How far does depletion reach around a small gold particle buried in n-type GaAs?

QUESTION

A gold sphere 30 nm across is embedded in n-type GaAs with 10¹⁷ donors per cm³. I take the band bending at the contact to be V = 0.8 V, which is an assumed value. The formula for a flat contact, W = √(2εV/(qN)), then gives a depletion width of 107 nm, several times the radius of the particle. A flat-contact formula can hardly hold for a contact this small. Where does the depletion region around the sphere end, and how does its edge depend on radius, doping and band bending? I have also met a cube-root law for very small particles and would like to see where it comes from.

ANSWER

Let a be the particle radius and Rd the distance from the particle's centre to the depletion edge. Then

V = qN (2Rd³/a − 3Rd² + a²) / (6ε)   (1)

and, when a/Rd tends to zero,

Rd → (3εVa/(qN))^(1/3)   (2)

in the sense that the ratio of the two sides tends to 1. For your numbers Rd = 71.8 nm, so the depleted shell is 56.8 nm thick. Two derivations follow. The first solves a differential equation in the semiconductor; the second adds up Coulomb potentials at the centre of the particle.

Conventions and model

• q is the elementary charge, taken positive. N is the density of ionised donors and is uniform. ε is the static permittivity of the semiconductor, in SI units.
• r is the distance from the particle's centre. The semiconductor surrounds the particle on all sides, to beyond r = Rd.
• For a < r < Rd there are no mobile carriers, so the charge density is +qN. For r > Rd the semiconductor is neutral and its potential is constant.
• ψ is the electrostatic potential, set to zero in the neutral bulk. The band bending V > 0 is the potential drop from the bulk to the semiconductor side of the contact, so ψ(a) = −V. An electron's energy −qψ is therefore higher by qV at the contact than in the bulk.

FIRST DERIVATION: POISSON'S EQUATION IN THE SHELL

With spherical symmetry, Poisson's equation for a < r < Rd is

(1/r²) d/dr (r² dψ/dr) = −qN/ε.

Multiply by r² and integrate once:

r² dψ/dr = −qN r³/(3ε) + C.

The constant C follows from the outer edge. The potential is constant for r > Rd, and there is no sheet of charge at r = Rd, so dψ/dr is continuous there and must vanish. Hence C = qN Rd³/(3ε), and

dψ/dr = (qN/(3ε)) (Rd³/r² − r).   (3)

Now integrate from Rd, where ψ = 0, to r. An antiderivative of Rd³/r² − r is −Rd³/r − r²/2, and its value at r = Rd is −3Rd²/2. Therefore

ψ(r) = (qN/(3ε)) (−Rd³/r − r²/2 + 3Rd²/2)
     = −(qN/(6ε)) (2Rd³/r + r² − 3Rd²).   (4)

Setting r = a and ψ(a) = −V gives equation (1).

SECOND DERIVATION: COULOMB POTENTIALS AT THE CENTRE

This route uses no differential equation. It starts from an inventory of charge.

Step 1: the charges. The electrons missing from the shell sit on the particle, and the whole arrangement is neutral. The donors in the shell carry

Qs = qN (4π/3)(Rd³ − a³),

so the particle carries Q = −Qs.

Step 2: a simpler problem with the same outer field. By Gauss's law and spherical symmetry, the field at any r > a depends on the free charge inside radius r and on ε at that r. It does not depend on what fills the sphere r < a. So replace the metal by the same dielectric as outside, and spread Q evenly over the surface r = a. The field for r > a is unchanged. All free charges now lie in one uniform medium, and a charge dQ contributes dQ/(4πεs) to the potential at distance s.

Step 3: the reference potential. At a point with r ≥ Rd, each concentric layer of charge acts as if it were at the centre. The total potential there is (Q + Qs)/(4πεr) = 0. The zero at infinity is thus also the potential of the neutral bulk.

Step 4: the potential at the centre. The surface charge is at distance a from the centre and contributes

Q/(4πεa) = −qN (Rd³ − a³)/(3εa).

A donor layer between s and s + ds has charge 4πs² qN ds and is at distance s. Together the layers contribute

∫ from a to Rd of qN s ds/ε = qN (Rd² − a²)/(2ε).

Step 5: from the centre to the contact. Every layer of charge has a radius of at least a, and a uniformly charged spherical layer produces a constant potential inside itself. The potential is therefore the same from the centre out to r = a, where it equals −V. Adding the two contributions,

−V = −qN (Rd³ − a³)/(3εa) + qN (Rd² − a²)/(2ε)
   = −(qN/(6ε)) (2Rd³/a − 2a² − 3Rd² + 3a²)
   = −(qN/(6ε)) (2Rd³/a − 3Rd² + a²),

which is equation (1) again.

SOLVING FOR THE EDGE

Define two pure numbers,

x = Rd/a and v = 6εV/(qNa²).

Equation (1) becomes

2x³ − 3x² + 1 = v, or (x − 1)²(2x + 1) = v.   (5)

The derivative of the left side is 6x(x − 1), which is positive for x > 1. The left side rises from 0 at x = 1 without bound, so each V > 0 gives one depletion edge outside the particle.

The cubic can be solved explicitly. Put x = y + 1/2. The quadratic term drops out and

4y³ − 3y = 2v − 1.   (6)

Since cosh 3θ = 4cosh³θ − 3cosh θ, the solution for v ≥ 1 is

Rd = a [1/2 + cosh((1/3) arccosh(2v − 1))].   (7)

For 0 < v < 1, replace cosh by cos and arccosh by arccos. The angle (1/3) arccos(2v − 1) then lies between 0 and π/3, so its cosine exceeds 1/2 and x exceeds 1, as required.

WHERE THE CUBE ROOT COMES FROM

Take the factor 2Rd³/a out of the bracket in (1) and rearrange:

Rd³ [1 − 3a/(2Rd) + a³/(2Rd³)] = 3εVa/(qN).

When a/Rd tends to zero, the square bracket tends to 1 and equation (2) follows. At fixed V and N this is the limit of a small particle: v grows as 1/a², so by (5) the ratio Rd/a grows without bound. Rd itself shrinks as a^(1/3), more slowly than the particle does.

The second derivation shows the physical content. In this limit the charge on the particle approaches −qN(4π/3)Rd³, and its own potential, Q/(4πεa), supplies the leading part of −V. The donors' contribution is smaller by a factor that approaches 3a/(2Rd). The law therefore describes a small charged sphere of capacitance 4πεa, whose charge was collected from a volume proportional to Rd³.

The next term is as simple. Write c = (v/2)^(1/3), so that ac is the right side of (2). Since 4c³ = 2v, equation (6) gives 4(y³ − c³) = 3y − 1, and hence

y − c = (3y − 1)/[4(y² + yc + c²)].

The right side tends to zero as v grows. With x = y + 1/2 this means

Rd ≈ (3εVa/(qN))^(1/3) + a/2,   (8)

with an error that vanishes even in comparison with a. For V > 0 we have y > 1/2, so the right side of the expression for y − c is positive. Both (2) and (8) therefore underestimate Rd.

THE FLAT CONTACT AS A CHECK

Let w = Rd − a be the thickness of the shell. The factored form in (5) gives

V = (qN w²/(2ε)) (1 + 2w/(3a)), or w² (1 + 2w/(3a)) = W².   (9)

When a grows without bound at fixed V and N, w tends to the flat-contact width W. For any finite radius the bracket exceeds 1, so w < W: the shell around a sphere is thinner than the depletion layer under a flat contact with the same V, N and ε. At equal thickness w, the potential drop across the spherical shell is that across a flat layer, qNw²/(2ε), times the bracket in (9), so a given V is reached with a thinner shell.

YOUR NUMBERS

The radius is half of 30 nm, so a = 15 nm. The compiled static dielectric constant of GaAs at 300 K is 12.87 (Rakita 2019), which gives ε = 1.14 × 10⁻¹⁰ F/m. With N = 10¹⁷ cm⁻³ and the assumed V = 0.8 V:

v = 6εV/(qNa²) = 152
x = 1/2 + cosh((1/3) arccosh(2v − 1)) = 4.79
Rd = xa = 71.8 nm
w = Rd − a = 56.8 nm
W for a flat contact = 107 nm
Rd from the cube-root law (2) = 63.5 nm
Rd from (8), with a/2 added = 71.0 nm

The cube-root law comes out 12 % too low here, and equation (8) 1.1 % too low. Because V is assumed, these are results of the model, not measured properties of a gold contact on GaAs.

The depletion edge follows the cube-root law for small particles and approaches the flat-contact estimate a + W for large ones; your particle lies between these limits, closer to the cube-root law. The plot shows Rd against a on logarithmic axes, with N = 10¹⁷ cm⁻³, V = 0.8 V and the permittivity of GaAs held fixed.

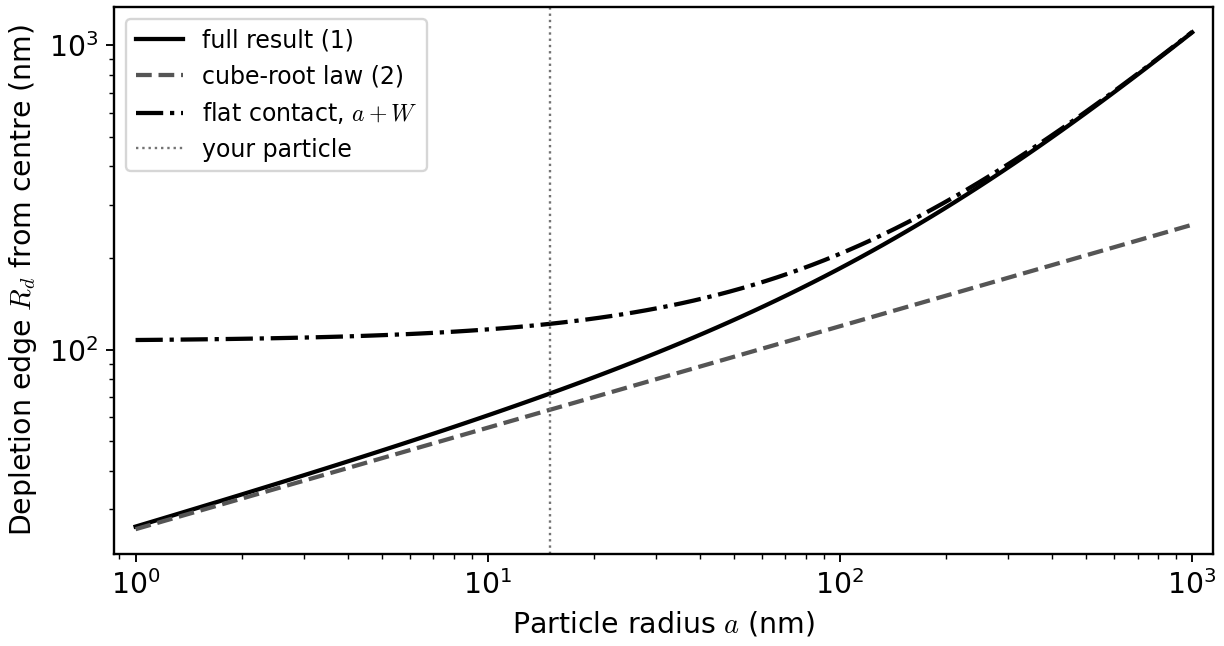

Four consequences follow.

• Charge. The shell contains N(4π/3)(Rd³ − a³) = 154 donors on average, and the particle carries as many extra electrons.

• Field. From (3), the field strength at the contact is qN(Rd³ − a³)/(3εa²) = 7.65 × 10⁷ V/m. Under a flat contact with the same V and N it is qNW/ε = 1.50 × 10⁷ V/m. The curved contact has 5.10 times the field.

• Potential profile. Equation (4) gives ψ(2a)/ψ(a) = (x³ − 3x² + 4)/v. In this example 70 % of the band bending falls within one particle radius of the contact, and the rest is spread over the outer part of the shell.

• Photogenerated carriers. In the shell dψ/dr is positive, so the electric field points towards the particle. It pushes a hole towards the gold and an electron towards the bulk. Beyond Rd the model has no field, and so no such push.

For several equal particles, the single-particle result still holds if their centres are more than 2Rd = 144 nm apart. Each particle's potential is then zero throughout the shells of the others, so the sum of the separate solutions satisfies Poisson's equation and the condition ψ = −V at every contact.

WHAT EACH ROUTE ASSUMES

Both routes assume a spherical contact, uniform donor density, uniform permittivity, a fully depleted shell with a sharp edge, a neutral bulk and a prescribed V. They differ in what else they need.

The first route assumes that Poisson's equation holds in the shell, that the potential is constant beyond Rd, and that no charge sheet lies at Rd. It needs no statement about the particle's charge. That charge is an output: Gauss's law applied to (3) at r = a gives Q = −qN(4π/3)(Rd³ − a³). The method also extends to a permittivity ε(r) that varies with radius, because the first integration then gives

ε(r) r² dψ/dr = (qN/3)(Rd³ − r³),

and one more integration yields V.

The second route assumes overall neutrality from the start, with the compensating charge at r = a. It also assumes superposition of Coulomb potentials in one uniform linear dielectric, which is why the metal had to be replaced in Step 2. The vanishing field beyond Rd is now an output, since the enclosed charge Q + Qs is zero. If ε varied with radius, the contribution dQ/(4πεs) would no longer apply, and this sum would have to be replaced.

So the first route puts in zero field at the edge and gets neutrality out, while the second puts in neutrality and gets zero field out. Gauss's law links the two conditions, and both lead to equation (1).